\section*{Question: How do I get $t$ and $U$ from the wave numbers of three electrons on a Hubbard ring?}

I have three electrons on a periodic ring of $L=6$ sites, with lattice constant 1 and
\begin{equation}
H=-t\sum_{n,\sigma}\left(a^\dagger_{n\sigma}a_{n+1,\sigma}+\mathrm{h.c.}\right)+U\sum_n a^\dagger_{n\uparrow}a_{n\uparrow}a^\dagger_{n\downarrow}a_{n\downarrow},
\end{equation}
where $t>0$ and $U>0$ are unknown. For one eigenstate I am given the energy and the wave numbers of the plane waves that make up the wave function between collisions. The values are made for the exercise and rounded like the results of a numerical fit:
\begin{equation}
k_1=-0.532,\quad k_2=0.313,\quad k_3=1.266,\quad E=-5.07\ \mathrm{meV}.
\end{equation}
Their errors are to be taken as independent, with standard deviations $\sigma_k=0.001$ and $\sigma_E=0.01$ meV.

How do I find $t$ and $U$, with error bars? And why can one set of wave numbers describe the state, when the three electrons can collide in different orders?

\section*{Answer}

The Yang--Baxter equation makes the different orders of collision agree. For a state of total spin $1/2$ it leads to a straight line through the three points $(\cot(k_jL/2),\,\sin k_j)$, with slope $U/4t$. The energy then fixes $t$.

\subsection*{One collision}

Take real $k_j$ with distinct $s_j=\sin k_j$, and put $c=U/2t$. For each ordering of the positions $n_j$, multiply $\exp(i\sum_jk_jn_j)$ by a spin amplitude, then antisymmetrise in the electrons. Spin $j$ is the one carried by wave $k_j$. Where no two positions coincide, the Schr\"odinger equation gives
\begin{equation}\label{energy}
E=-2t\sum_j\cos k_j .
\end{equation}

For two electrons, let $A$ be the amplitude with wave 1 to the left of wave 2, let $B$ be that of the opposite order, and let $P$ exchange the spins. For $n_1\le n_2$,
\begin{equation}
\psi=A\,e^{i(k_1n_1+k_2n_2)}-PB\,e^{i(k_2n_1+k_1n_2)} .
\end{equation}
A triplet ($P=1$) must vanish at $n_1=n_2$, so $B=A$. For the singlet ($P=-1$), put $p=(k_1+k_2)/2$ and $q=(k_1-k_2)/2$. The Schr\"odinger equation at $n_1=n_2$ reads
\begin{equation}
-4t\cos p\,\left(Ae^{-iq}+Be^{iq}\right)+U(A+B)=-4t\cos p\cos q\,(A+B).
\end{equation}
With $x=s_1-s_2=2\cos p\sin q$, this becomes $(x+ic)B=(x-ic)A$. Both cases are contained in $B=S(x)A$, where
\begin{equation}\label{smatrix}
S(x)=\frac{x+icP}{x+ic},\qquad S(x)S(-x)=1 .
\end{equation}
The second relation follows from $P^2=1$.

\subsection*{Three electrons}

The amplitudes now have eight components, and the exchanges $P_{ij}$ are $8\times8$ matrices. The matrix $S_{ij}=S_{ij}(s_i-s_j)$, built with $P_{ij}$, takes wave $i$ from the left of its neighbour $j$ to the right.

Two routes lead from the order 123 to 321, one through 132 and 312, the other through 213 and 231. With $x=s_1-s_2$ and $y=s_2-s_3$, they agree if
\begin{equation}\label{ybe}
S_{12}(x)S_{13}(x+y)S_{23}(y)=S_{23}(y)S_{13}(x+y)S_{12}(x).
\end{equation}
This is the Yang--Baxter equation. To prove it, cancel the common denominator and expand in $c$. The terms of order $c^0$ and $c^1$ agree because each contains at most one exchange. For the others, use
\begin{align}
C&=P_{12}P_{23}=P_{13}P_{12}=P_{23}P_{13},\\
C^{-1}&=P_{23}P_{12}=P_{12}P_{13}=P_{13}P_{23}.
\end{align}
On both sides the second-order term is $-c^2(x+y)(C+C^{-1})$ and the third-order term is $-ic^3P_{13}$, which completes the proof.

Exchanges of neighbours join the six orderings into a hexagon. By \eqref{smatrix} a step forth and back changes nothing, and by \eqref{ybe} neither does a full circuit. All six amplitudes therefore follow uniquely from the amplitude $A$ of the order 123. Three electrons cannot share a site, so no further contact condition arises.

\subsection*{Closing the ring}

Periodicity requires the amplitude with wave $j$ leftmost to equal $e^{ik_jL}$ times that with wave $j$ rightmost. Hence $Z_jA=e^{-ik_jL}A$, with
\begin{equation}
Z_1=S_{13}S_{12},\qquad Z_2=S_{21}S_{23},\qquad Z_3=S_{32}S_{31}.
\end{equation}
To see that these three eigenvalue problems are compatible, add an auxiliary spin $a$ and define, for real $\lambda$, the transfer matrix
\begin{equation}
T(\lambda)=\mathrm{tr}_a M_a(\lambda),\qquad
M_a(\lambda)=S_{a3}(\lambda-s_3)S_{a2}(\lambda-s_2)S_{a1}(\lambda-s_1).
\end{equation}
With a second auxiliary spin $b$, applying \eqref{ybe} once for each electron gives
\begin{equation}
S_{ab}(\lambda-\mu)M_a(\lambda)M_b(\mu)=M_b(\mu)M_a(\lambda)S_{ab}(\lambda-\mu).
\end{equation}
Multiplying by the inverse of $S_{ab}$ and tracing over both auxiliary spins yields $[T(\lambda),T(\mu)]=0$. Since $S(0)=P$ and $\mathrm{tr}_aP_{aj}=1$, we have $T(s_j)=Z_j$, so the $Z_j$ commute.

The eight spin states form one quartet and two doublets. On the quartet every $Z_j$ is 1, so $k_jL/2\pi$ would be an integer. Your values are -0.508, 0.299 and 1.209, so your state is a doublet.

For the doublets, introduce a parameter $\Lambda$ and set $u_j=s_j-\Lambda$. In any ordering, try the following amplitude for a single down spin carried by wave $m$:
\begin{equation}\label{vector}
A_m=\frac{1}{u_m-ic/2}\prod_{l\ \text{left of}\ m}\rho_l,\qquad
\rho_l=\frac{u_l+ic/2}{u_l-ic/2}.
\end{equation}
Moving wave $i$ to the right past its neighbour $j$ leaves $A_i+A_j$ and the third component unchanged, and multiplies $A_i-A_j$ by $(s_i-s_j-ic)/(s_i-s_j+ic)$. This is the action of $S_{ij}$, so \eqref{vector} satisfies the collision conditions.

Moving wave $j$ from the far left to the far right divides the other two components by $\rho_j$ and multiplies $A_j$ by the other two $\rho_l$. The vector is thus periodic if
\begin{equation}\label{bethe}
e^{ik_jL}=\rho_j,\qquad \rho_1\rho_2\rho_3=1 .
\end{equation}
The sum $\sum_mA_m$ telescopes to $(\rho_1\rho_2\rho_3-1)/ic=0$, so the spin-raising operator annihilates the vector and its spin is $1/2$. The product condition is the quadratic $u_1u_2+u_1u_3+u_2u_3=c^2/4$ in $\Lambda$, whose two distinct real roots supply both doublets.

\subsection*{Inverting the data}

With $\eta_j=\cot(k_jL/2)$, the first condition in \eqref{bethe} is the straight line
\begin{equation}\label{line}
s_j=\Lambda+\frac{c}{2}\,\eta_j .
\end{equation}
Use the outer two points to fix the line, and keep the middle one as a test. With $D=\sum_j\cos k_j=2.113$, equations \eqref{line} and \eqref{energy} give
\begin{equation}\label{inverse}
c=\frac{2(s_3-s_1)}{\eta_3-\eta_1},\qquad
\Lambda=s_1-\frac c2\eta_1,\qquad
t=-\frac{E}{2D},\qquad U=2ct .
\end{equation}

\subsection*{How the errors carry through}

Work to first order in the errors. Varying \eqref{line} gives
\begin{equation}\label{vary}
w_j\,\delta k_j=\delta\Lambda+\frac{\eta_j}{2}\,\delta c,\qquad
w_j=\cos k_j+\frac{cL}{4}\left(1+\eta_j^2\right).
\end{equation}
Subtract the equation for $j=1$ from that for $j=3$, and vary the expression for $t$:
\begin{equation}\label{errors}
\frac{\delta c}{c}=\frac{w_3\,\delta k_3-w_1\,\delta k_1}{s_3-s_1},\qquad
\frac{\delta t}{t}=\frac{\delta E}{E}+\frac1D\sum_js_j\,\delta k_j .
\end{equation}
Both depend on $\delta k_1$ and $\delta k_3$, so for $U$ they must be added before squaring:
\begin{equation}
\left(\frac{\sigma_U}{U}\right)^2=\left(\frac{\sigma_E}{E}\right)^2+\sigma_k^2\sum_jg_j^2,\qquad
g_j=\frac{s_j}{D}+\frac{w_3\delta_{j3}-w_1\delta_{j1}}{s_3-s_1}.
\end{equation}
Your data give
\begin{equation}
\begin{array}{c|cccc}
j & s_j & \eta_j & w_j & g_j\\ \hline
1 & -0.5073 & 0.0252 & 4.31 & -3.19\\
2 & 0.3079 & 0.7319 & 6.24 & 0.15\\
3 & 0.9539 & 1.2981 & 9.55 & 6.99
\end{array}
\end{equation}
From \eqref{inverse} and \eqref{errors}, $\Lambda=-0.536$, $c=2.296\pm0.016$, and
\begin{equation}
\boxed{\;t=(1.1995\pm0.0025)\ \mathrm{meV},\qquad U=(5.51\pm0.04)\ \mathrm{meV}\;}
\end{equation}
The error of $k_3$ supplies the largest part of the variance of $U$, namely 78\,\%.

For $cL>4$, the inequalities $w_j\ge cL/4-1$ and $|s_3-s_1|\le2$ turn \eqref{errors} into
\begin{equation}
\frac{\sigma_c}{c}\ge\frac{\sigma_k}{\sqrt2}\left(\frac{cL}{4}-1\right).
\end{equation}
At fixed $\sigma_k$, the relative error of $U/t$ therefore grows at least linearly at strong coupling.

\subsection*{Three checks}

First, the middle point must lie on the line. Its residual is $r=s_2-\Lambda-c\eta_2/2$. With $f=(\eta_2-\eta_1)/(\eta_3-\eta_1)$, equation \eqref{vary} for the outer points gives
\begin{equation}
\delta r=w_2\,\delta k_2-(1-f)\,w_1\,\delta k_1-f\,w_3\,\delta k_3 .
\end{equation}
The result is $r=0.0040\pm0.0084$, consistent with zero.

As $\eta=\cot(kL/2)$ varies at fixed $L=6$, the plot follows the line $s=\Lambda+c\eta/2$ through the two outer data points, with intercept $\Lambda=-0.536$ and slope $c/2=U/4t=1.148$. The middle point was not used to fix the line, yet it misses it by only $r$, which is barely visible on this scale.

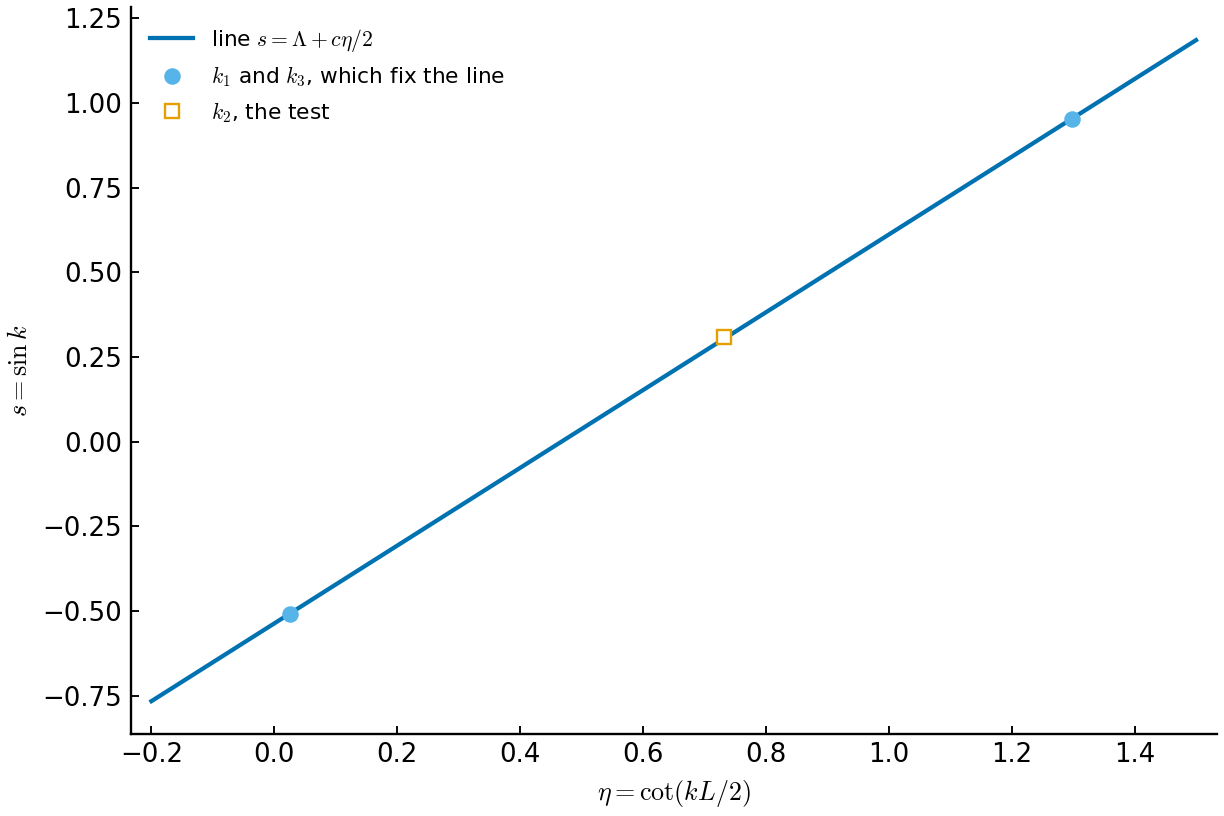

Second, \eqref{bethe} requires $\sum_jk_j$ to be a multiple of $2\pi/L$. The data give $\sum_jk_j-2\pi/L=-0.0002$, within the standard deviation $\sqrt3\,\sigma_k=0.0017$.

Third, diagonalise $H$ with the inferred $t$ and $U$ for two up spins and one down spin at total momentum $2\pi/L$. The lowest level is $-5.070$ meV, which agrees with the given energy within $\sigma_E$.